\section*{Linewidth and power of a phase-locked chain}

Two coupled phases are enough to show how locking narrows a line and concentrates its power. The same steps then cover a model chain of 20 NiFe/Pt nano-constrictions connected electrically in series.

\subsection*{Premises and conventions}

\begin{itemize}
\item Each constriction is an oscillator of fixed amplitude with phase $\theta_j$, taken on the whole real line. All have the same angular frequency $\omega_0$.
\item The phase noises $\xi_j$ are Gaussian, white and independent: $\langle\xi_i(t)\xi_j(t')\rangle=2D\,\delta_{ij}\,\delta(t-t')$.
\item The coupling is reciprocal, attractive and linear in the phase difference, with rate $\kappa>0$. It is the first-order form of $\kappa\sin(\theta_k-\theta_j)$ about the locked state, so the model contains no phase slips.
\item The signal is $s=\sum_j e^{i\theta_j}$, with correlation function $C(t)=\langle s^*(0)s(t)\rangle$ and spectrum $S(\omega)=\int C(t)e^{-i\omega t}\,dt$. Linewidths are full widths at half maximum in ordinary frequency.
\end{itemize}

A single free oscillator has phase variance $2D|t|$ about its mean advance. Gaussian averaging gives
\begin{equation}
C_1(t)=e^{i\omega_0t-D|t|},\qquad
S_1(\omega)=\frac{2D}{(\omega-\omega_0)^2+D^2},\qquad
\Delta f_1=\frac{D}{\pi}.
\end{equation}

\subsection*{Two oscillators, solved in closed form}

The equations of motion are
\begin{equation}
\dot\theta_1=\omega_0+\kappa(\theta_2-\theta_1)+\xi_1,\qquad
\dot\theta_2=\omega_0+\kappa(\theta_1-\theta_2)+\xi_2 .
\end{equation}
Introduce the mean $\Phi=(\theta_1+\theta_2)/2$ and the difference $\psi=\theta_1-\theta_2$:
\begin{equation}
\dot\Phi=\omega_0+\tfrac12(\xi_1+\xi_2),\qquad
\dot\psi=-2\kappa\psi+\xi_1-\xi_2 .
\end{equation}
The coupling has cancelled from the mean. Its noise has strength $(2D+2D)/4=2(D/2)$, so $\Phi$ diffuses with coefficient $D/2$. The two combined noises are Gaussian and uncorrelated, hence independent.

The difference is held by the restoring term against noise of twice the single-oscillator strength. In the stationary state
\begin{equation}
\langle\psi(0)\psi(t)\rangle=\frac{D}{\kappa}\,e^{-2\kappa|t|}.
\end{equation}
Since $s=2e^{i\Phi}\cos(\psi/2)$, the correlation function is a product of two Gaussian averages:
\begin{equation}
C_2(t)=4\,e^{i\omega_0t-D|t|/2}\;e^{-D/(4\kappa)}\cosh\!\left(\frac{D}{4\kappa}e^{-2\kappa|t|}\right).
\end{equation}
Expanding the hyperbolic cosine gives a sum of Lorentzians. The first has
\begin{equation}
\text{weight }A_2=4e^{-D/(4\kappa)},\qquad \Delta f_2=\frac{D}{2\pi}=\frac{\Delta f_1}{2}.
\end{equation}
The others have half-widths $D/2+4\kappa m$ in angular frequency, with $m=1,2,\dots$, and form a broader pedestal. Because $C_2(0)=2(1+e^{-D/(2\kappa)})$, the pedestal has total weight $C_2(0)-A_2=2(1-e^{-D/(4\kappa)})^2$. It vanishes as $\kappa/D\to\infty$, and the narrow line then carries four times the weight of a free oscillator's line.

Reciprocity matters for the factor of two. If oscillator 1 is pulled at rate $a$ and oscillator 2 at rate $b$, with $a,b\ge0$ and $a+b>0$, the coupling cancels from $(b\theta_1+a\theta_2)/(a+b)$. This combination diffuses with coefficient
\begin{equation}
D\,\frac{a^2+b^2}{(a+b)^2}=\frac D2+\frac D2\left(\frac{a-b}{a+b}\right)^2,
\end{equation}
which is smallest at $a=b$.

\subsection*{The general statement for $N$ oscillators}

With reciprocal coupling, the pair terms cancel from $\Phi=N^{-1}\sum_j\theta_j$. Its noise strength is $N\cdot2D/N^2=2D/N$. Write $\theta_j=\Phi+\delta_j$. In a connected array the deviations $\delta_j$ are stationary, Gaussian and independent of $\Phi$. Their correlations decay in time, which leaves a narrow line with
\begin{equation}
\Delta f_N=\frac{\Delta f_1}{N},\qquad
\text{weight }\eta_NN^2,\qquad
\eta_N=\left(\frac1N\sum_{j=1}^N e^{-\langle\delta_j^2\rangle/2}\right)^{\!2}.
\end{equation}
The peak spectral density of this line is $2\eta_NN^3/D$, which is $\eta_NN^3$ times that of one free oscillator.

For a chain with nearest-neighbour coupling, the drift is minus the gradient of $\frac{\kappa}{2}\sum_b(\theta_{b+1}-\theta_b)^2$. The stationary bond differences are therefore independent, each with variance $D/\kappa$. Expressing $\delta_j$ through them gives
\begin{equation}
\langle\delta_j^2\rangle=\frac{D}{\kappa N^2}\left[\sum_{b=1}^{j-1}b^2+\sum_{b=1}^{N-j}b^2\right].
\end{equation}
The average of this variance over the chain is $D(N^2-1)/(6\kappa N)$. Jensen's inequality for the exponential turns that average into a lower bound on $\eta_N$. For an upper bound, note that $\sum_{b=1}^m b^2=m(m+1)(2m+1)/6$ is convex for $m\ge0$. Each variance is thus at least the value obtained by setting both upper limits to $(N-1)/2$. Together,
\begin{equation}
\exp\!\left[-\frac{D(N^2-1)}{6\kappa N}\right]\le\eta_N\le
\exp\!\left[-\frac{D(N^2-1)}{12\kappa N}\right].
\end{equation}
For $N=2$ the lower bound equals the two-oscillator result $e^{-D/(4\kappa)}$. The narrow component keeps its $1/N$ width for any $\kappa/D>0$ in this linear model. Its weight follows $N^2$ when $DN/\kappa\ll1$. At fixed $\kappa/D$, the upper bound makes $\eta_N$ fall exponentially for large $N$, so a longer chain needs stronger coupling to stay coherent.

\subsection*{From signal weight to load power}

Let each constriction be a voltage source of amplitude $v_0$ in series with resistance $r$, both independent of $N$. The chain drives a resistive load $R$. The narrow line delivers
\begin{equation}
P_N=\frac{\eta_NN^2v_0^2R}{2(Nr+R)^2}.
\end{equation}
The load decides the power law:
\begin{itemize}
\item Fixed load with $R\gg Nr$: $P_N\to\eta_NN^2v_0^2/(2R)$, the coherent $N^2$ law.
\item Load matched to each chain, $R=Nr$: $P_N=\eta_NNv_0^2/(8r)$, which is linear in $N$ at fixed $\eta_N$.
\item Fixed load with $R\ll r$: $P_N\to\eta_Nv_0^2R/(2r^2)$, with no gain from $N$.
\end{itemize}
For sources in parallel, the denominator becomes $2(r+NR)^2$. The $N^2$ law then belongs to a small fixed load, $R\ll r/N$. A field detector that receives equal amplitude and equal propagation phase from every oscillator measures an intensity proportional to $|s|^2$, so its narrow line also has weight $\eta_NN^2$.

\subsection*{Numbers for the model chain}

Take an assumed free linewidth $\Delta f_1=$ 10 MHz and an assumed coupling rate $\kappa=$ 10⁹ s$^{-1}$. Then $D=$ 3.14 × 10⁷ s$^{-1}$, and neighbouring phases differ by 0.177 rad root mean square. For the fixed loads, assume $R/r=$ 10000 (high) and $R/r=$ 0.01 (low). Each power is divided by that of one free oscillator under the same load rule.

The plot below shows this ratio for fixed loads between the two assumed values of $R/r$, with $\Delta f_1$ and $\kappa$ held at the values above. For $N=$ 20 the ratio climbs from 0.918 at the low load to 359 at the high load, and it levels off at the coherent value $\eta_NN^2$ only well beyond the marked load $R=Nr$. For $N=2$ the same crossover lies at smaller $R/r$ and the gain is at most about fourfold.

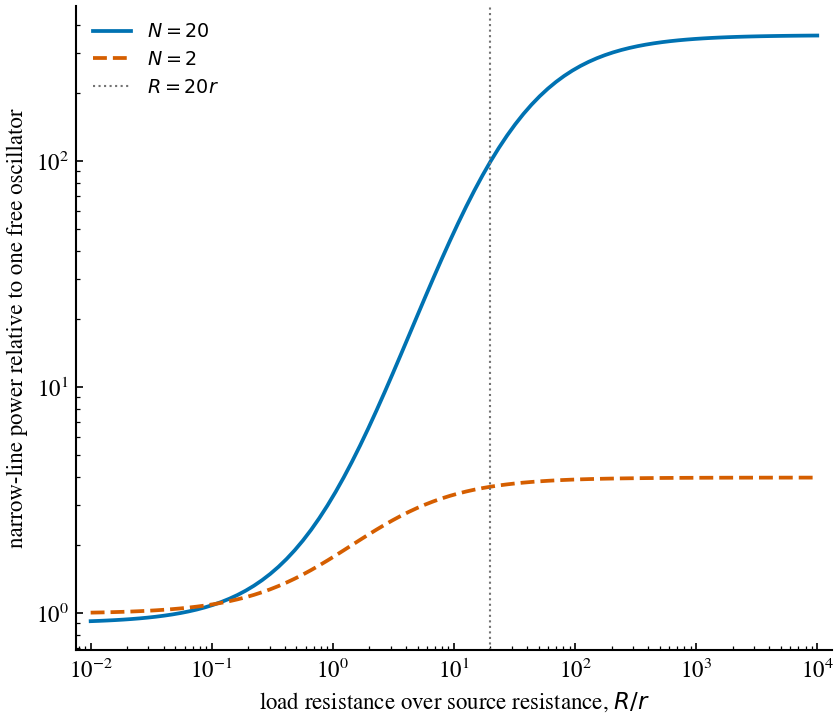

\begin{center}
\begin{tabular}{lccc}
\hline
Quantity & $N=1$ & $N=2$ & $N=$ 20\\
\hline
Narrow linewidth (MHz) & 10 & 5 & 0.500\\
Coherence $\eta_N$ & 1 & 0.992 & 0.901\\
Power ratio, high fixed load & 1 & 3.97 & 359\\
Power ratio, matched load & 1 & 1.98 & 18.0\\
Power ratio, low fixed load & 1 & 1.00 & 0.918\\
\hline
\end{tabular}
\end{center}

For the full chain, the peak spectral density of $s$ is 7210 times that of one free oscillator. The two-oscillator column contains the whole mechanism: averaging independent noises divides the linewidth by $N$, while adding aligned amplitudes multiplies the signal weight by $N^2$, reduced by the factor $\eta_N$ that results from the residual phase spread.